Dear Marta,

In the model below, the logarithm of the Kondo temperature of a one-carrier dot is a parabola in gate voltage. I derive that parabola, including its curvature and depth, and then work through one set of numbers.

## 1. Premises and conventions

Energies are measured from the Fermi level of the leads, $e>0$ is the elementary charge, and the bias and magnetic field are zero.

**The dot.** In the model of your bilayer graphene dot the carrier has a spin and a valley index, which makes four states. I assume a splitting that leaves two of them degenerate: spin up in one valley and spin down in the other. The remaining two are assumed to lie so far above, on the scale of $U$, that they drop out. The retained pair carries a label $a=1,2$, which acts as a pseudospin 1/2:

$$H_D=\varepsilon_d\,(n_1+n_2)+U\,n_1n_2 .$$

One carrier costs $\varepsilon_d$, and two carriers cost $2\varepsilon_d+U$.

**The leads.** Both leads have a flat density of states $\rho$ per label, and tunnelling conserves the label, with amplitudes $t_L$ and $t_R$ that are the same for both labels. The dot then couples to the single combination $c_{ka}=(t_Lc_{Lka}+t_Rc_{Rka})/V$ with $V^2=t_L^2+t_R^2$, and the orthogonal combination decouples. What remains is

$$H_T=V\sum_{ka}\left(c^\dagger_{ka}d_a+d^\dagger_a c_{ka}\right).$$

**The width.** For $U=0$ the level acquires a self-energy with imaginary part $-\pi\rho V^2$. Its spectral function is a Lorentzian of half-width at half-maximum

$$\Gamma=\pi\rho V^2=\Gamma_L+\Gamma_R .$$

Here $\Gamma$ is the total *half*-width, summed over both leads. The full width is $2\Gamma$.

**The regime.** The dot holds one carrier, with $-\varepsilon_d\gg\Gamma$ and $\varepsilon_d+U\gg\Gamma$. The gate shifts $\varepsilon_d$ linearly and leaves $U$, $\Gamma$ and the lever arm $\alpha$ unchanged.

## 2. From tunnelling to exchange

With one carrier on the dot, a single tunnelling event leads to a state of higher energy. An empty dot costs $|\varepsilon_d|=-\varepsilon_d$, and a doubly occupied dot costs $\varepsilon_d+U$, when the lead electrons involved sit at the Fermi level. Second-order perturbation theory therefore gives

$$H_2=-\frac{V^2}{|\varepsilon_d|}\sum d_b^\dagger c_{kb}\,c^\dagger_{k'a}d_a-\frac{V^2}{\varepsilon_d+U}\sum c^\dagger_{k'a}d_a\,d_b^\dagger c_{kb},$$

where the sums run over $k,k',a,b$.

Now bring the operators into a common order. Up to a constant, the anticommutation rules give

$$d_b^\dagger c_{kb}c^\dagger_{k'a}d_a\to-\,d_b^\dagger d_a\,c^\dagger_{k'a}c_{kb},$$

$$c^\dagger_{k'a}d_ad_b^\dagger c_{kb}=\delta_{ab}\,c^\dagger_{k'a}c_{kb}-d_b^\dagger d_a\,c^\dagger_{k'a}c_{kb}.$$

Both virtual routes thus produce the same operator with the same positive sign. That operator exchanges the pseudospins of dot and lead. With $\mathbf S=\tfrac12\sum d_a^\dagger\boldsymbol\sigma_{ab}d_b$ and $\mathbf s=\tfrac12\sum c^\dagger_{k'a}\boldsymbol\sigma_{ab}c_{kb}$, and with one carrier on the dot,

$$\sum d_b^\dagger d_a\,c^\dagger_{k'a}c_{kb}=2\,\mathbf S\cdot\mathbf s+\tfrac12\sum c^\dagger_{k'a}c_{ka}.$$

Hence $H_2=J\,\mathbf S\cdot\mathbf s+W\sum c^\dagger_{k'a}c_{ka}$, with

$$J=2\left(\frac{V^2}{|\varepsilon_d|}+\frac{V^2}{\varepsilon_d+U}\right)=\frac{2UV^2}{|\varepsilon_d|(\varepsilon_d+U)},$$

$$W=\frac{V^2}{2}\left(\frac1{|\varepsilon_d|}-\frac1{\varepsilon_d+U}\right).$$

The exchange is antiferromagnetic, since $J>0$.

You can check the factor 2 on a toy lead with one orbital at the Fermi level, holding one electron. The triplet cannot hop and stays at $\varepsilon_d$. The singlet couples with amplitude $V\sqrt2$ to the doubly occupied dot and to the doubly occupied lead orbital, so to second order it drops by $2\left[V^2/(\varepsilon_d+U)+V^2/|\varepsilon_d|\right]=J$. This is the singlet–triplet distance of $J\,\mathbf S\cdot\mathbf s$.

The term $W$ does not act on the pseudospin, and it vanishes at $\varepsilon_d=-U/2$. I leave it out of the model from here on.

The dimensionless coupling that matters is

$$g_0=\rho J=\frac{2\Gamma U}{\pi|\varepsilon_d|(\varepsilon_d+U)},$$

where $\rho V^2=\Gamma/\pi$ was inserted.

## 3. The window for the exchange model

In Section 2 the lead energies were set to zero in the denominators. That step requires electron energies small against $\varepsilon_d+U$ and hole energies small against $|\varepsilon_d|$. I therefore let the exchange model act in a window from $-D_-$ to $D_+$ around the Fermi level, with the matching premise

$$D_+=\lambda(\varepsilon_d+U),\qquad D_-=\lambda|\varepsilon_d| .$$

The number $\lambda$ is taken to be independent of gate voltage. It will be absorbed into the definition of $T_K$.

## 4. Lowering the window edges

Remove a thin shell of width $\delta D_+$ at the top of the window and one of width $\delta D_-$ at the bottom. Their virtual effect on an electron at the Fermi level must be returned to the Hamiltonian as a correction.

**Top shell.** The electron scatters into an empty shell state and back out. There are $\rho\,\delta D_+$ such states, each at energy $D_+$:

$$\delta H_+=-J^2\frac{\rho\,\delta D_+}{D_+}\sum_{ij}S^iS^j\,s^is^j .$$

**Bottom shell.** A filled shell state first empties into the outgoing state, and the incoming electron then fills the hole. The order of the lead matrices is reversed, and the exchange of fermion operators gives an extra minus sign:

$$\delta H_-=+J^2\frac{\rho\,\delta D_-}{D_-}\sum_{ij}S^iS^j\,s^js^i .$$

In these two lines $s^i=\sigma^i/2$ are matrices acting between the incoming and outgoing labels. The product rule for spin-1/2 matrices gives

$$\sum_{ij}S^iS^js^is^j=\tfrac3{16}-\tfrac12\mathbf S\cdot\mathbf s,\qquad \sum_{ij}S^iS^js^js^i=\tfrac3{16}+\tfrac12\mathbf S\cdot\mathbf s .$$

The constants 3/16 cancel between the two shells if both edges are lowered in the same proportion, which I do. The exchange parts add:

$$\delta J=\frac{\rho J^2}{2}\left(\frac{\delta D_+}{D_+}+\frac{\delta D_-}{D_-}\right).$$

The bracket, with its factor 1/2, is the decrease of $\ln D$ for the geometric mean

$$D=\sqrt{D_+D_-}.$$

With $g=\rho J$ the second-order flow is therefore $dg/d\ln D=-g^2$. The coupling grows as the window shrinks, and the two edges enter through their geometric mean.

To fix the gate dependence of the prefactor one needs the next order as well. For a spin 1/2 with antiferromagnetic exchange to one channel of spin-1/2 electrons with a flat density of states, the well-known two-loop scaling equation is

$$\frac{dg}{d\ln D}=-g^2+\tfrac12g^3 .$$

Its first term is the one just derived. I use the equation for $g<1$.

## 5. The energy scale that does not flow

Separate the variables:

$$-d\ln D=\frac{dg}{g^2(1-g/2)}=d\left[-\frac1g+\frac12\ln\frac{g}{1-g/2}\right].$$

Differentiating the square bracket confirms the second equality. The combination

$$\Lambda=D\,\sqrt{\frac{g}{1-g/2}}\;e^{-1/g}$$

consequently keeps its value while the window shrinks. Follow the flow down to some fixed coupling $g_*$, the same at every gate voltage. The window width reached there is $\Lambda$ times a function of $g_*$ alone. Every crossover energy defined in this way is therefore proportional to $\Lambda$, and I write $k_BT_K=C\Lambda$ with a gate-independent number $C$.

Evaluate $\Lambda$ at the start of the flow, where $g_0\ll1$ allows $1-g_0/2$ to be replaced by 1. The initial width is $D_0=\lambda\sqrt{|\varepsilon_d|(\varepsilon_d+U)}$, so

$$D_0\sqrt{g_0}=\lambda\sqrt{|\varepsilon_d|(\varepsilon_d+U)}\,\sqrt{\frac{2\Gamma U}{\pi|\varepsilon_d|(\varepsilon_d+U)}}=\lambda\sqrt{\frac{2\Gamma U}{\pi}} .$$

The gate-dependent factors cancel. What remains of the gate voltage sits in

$$-\frac1{g_0}=-\frac{\pi|\varepsilon_d|(\varepsilon_d+U)}{2\Gamma U}=\frac{\pi\varepsilon_d(\varepsilon_d+U)}{2\Gamma U}.$$

The product $C\lambda$ is a matter of definition. I adopt the convention $C\lambda=\sqrt\pi/2$, which yields Haldane's form

$$\boxed{\,k_BT_K=\sqrt{\frac{\Gamma U}{2}}\;\exp\left[\frac{\pi\,\varepsilon_d(\varepsilon_d+U)}{2\Gamma U}\right]}$$

The exponent is negative throughout the one-carrier region, because $\varepsilon_d<0<\varepsilon_d+U$ there.

A warning about widths: if your fits return the full width $\gamma=2\Gamma$, the same formula reads $k_BT_K=\tfrac12\sqrt{\gamma U}\,\exp[\pi\varepsilon_d(\varepsilon_d+U)/(\gamma U)]$. Inserting a full width where a half-width belongs would halve the exponent.

## 6. The parabola in gate voltage

Let $v$ be the gate voltage measured from the middle of the one-carrier region. For an electron,

$$\varepsilon_d=-\frac U2-\alpha e v .$$

For a hole the sign of $v$ is reversed, which changes nothing below because the result is even in $v$. Multiplying out,

$$\varepsilon_d(\varepsilon_d+U)=\left(-\frac U2-\alpha ev\right)\left(\frac U2-\alpha ev\right)=(\alpha ev)^2-\frac{U^2}{4}.$$

The logarithm of the boxed formula becomes

$$\ln\frac{k_BT_K}{\sqrt{\Gamma U/2}}=-\frac{\pi U}{8\Gamma}+\frac{\pi\alpha^2e^2}{2\Gamma U}\,v^2 .$$

Three consequences can be read off.

1. **Minimum.** $T_K$ is lowest at $v=0$, that is at $\varepsilon_d=-U/2$, where the exponent is $-\pi U/(8\Gamma)$.

2. **Curvature.** The second derivative is the same at every $v$ within the premises:
$$\kappa=\frac{d^2\ln T_K}{dv^2}=\frac{\pi\alpha^2e^2}{\Gamma U}.$$
A plot of $\ln T_K$ against $v^2$ is a straight line of slope $\kappa/2$. The convention for the prefactor does not affect this slope.

3. **Link between the two.** The bare level crosses the Fermi level at $v=-v_c$, and $\varepsilon_d+U$ does so at $v=+v_c$, with $v_c=U/(2\alpha e)$. Substitution gives
$$\frac{\pi U}{8\Gamma}=\frac{\kappa v_c^2}{2}.$$
The depth of the exponent therefore follows from the curvature and the spacing $2v_c$, both read from the gate axis, without the lever arm. The points $\pm v_c$ serve here as markers on that axis. The formula for $T_K$ does not extend to them, because there $|\varepsilon_d|\gg\Gamma$ or $\varepsilon_d+U\gg\Gamma$ fails.

If you know $\alpha$ and $U$, the fitted curvature also returns the width, $\Gamma=\pi\alpha^2e^2/(\kappa U)$.

The minimum depends steeply on the width. At $v=0$,

$$\frac{\partial\ln T_K}{\partial\ln\Gamma}=\frac12+\frac{\pi U}{8\Gamma},$$

so a small relative error in $\Gamma$ reappears in $T_K$ multiplied by this number.

## 7. Numbers for a model dot

Take a model bilayer graphene dot with one carrier and the retained pair of Section 1. I assume $U=$ 3 meV, a total half-width $\Gamma=$ 0.3 meV and a lever arm $\alpha=$ 0.05. The results belong to this model dot.

**Prefactor.** $\sqrt{\Gamma U/2}=$ 0.671 meV, which corresponds to 7.78 K.

**Minimum.** The exponent at $v=0$ is $-\pi U/(8\Gamma)=$ −3.93, and the Kondo temperature there is $T_K(0)=$ 0.153 K.

**Curvature.** $\kappa=$ 8730 V$^{-2}$, and the markers lie at $v_c=$ 30.0 mV on either side of the middle. As a check, $\kappa v_c^2/2=$ 3.93, which is the exponent above with its sign reversed.

Moving away from the middle gives:

| $v$ (mV) | $g_0$ | $T_K(v)/T_K(0)$ | $T_K$ (K) |
|---|---|---|---|
| 0 | 0.255 | 1 | 0.153 |
| 4 | 0.259 | 1.07 | 0.164 |
| 8 | 0.274 | 1.32 | 0.203 |
| 12 | 0.303 | 1.87 | 0.288 |

The starting coupling stays below 1/3 across the table. The replacement of $1-g_0/2$ by 1 can be tested directly: integrating the two-loop equation numerically from the two starting windows, at $v=0$ and at $v=$ 12 mV, gives a ratio of Kondo temperatures of 1.90. The parabola gives 1.87, and the integrated ratio is larger by 1.4 %.

**Sensitivity.** At the minimum $\partial\ln T_K/\partial\ln\Gamma=$ 4.43. For this model dot, a small relative error in the half-width therefore shifts the predicted $T_K(0)$ by about 4.4 times that relative error.

A smaller half-width gives a parabola that lies lower and curves more strongly. The figure shows this for $T_K$ on a logarithmic scale against $v$, for the model dot's $\Gamma$ and two smaller values, with $U=$ 3 meV and $\alpha=$ 0.05 held fixed.

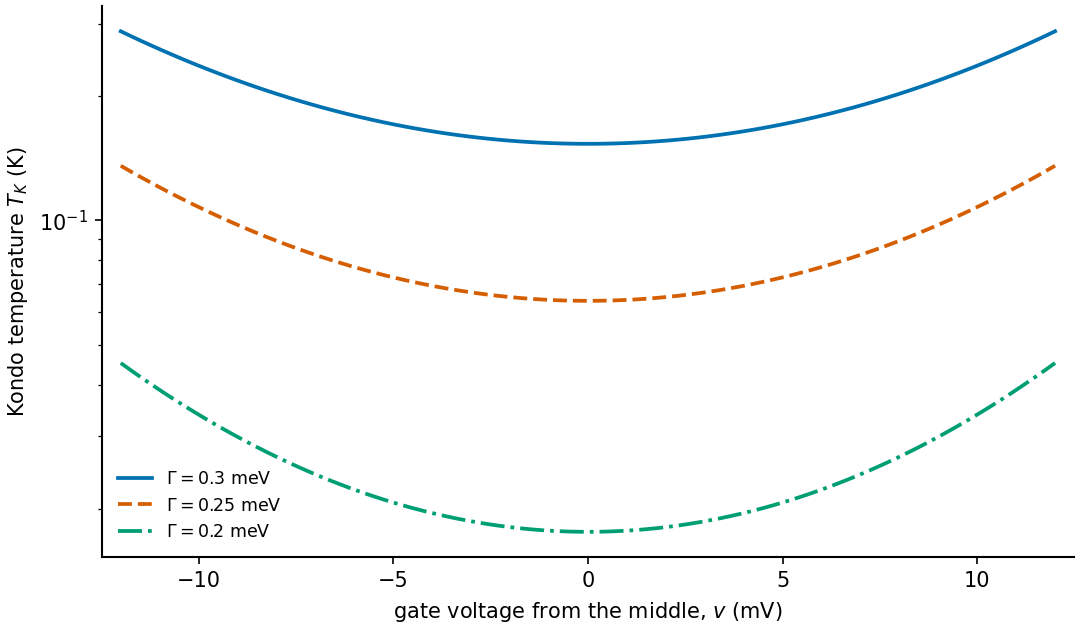

With best wishes,

Jonas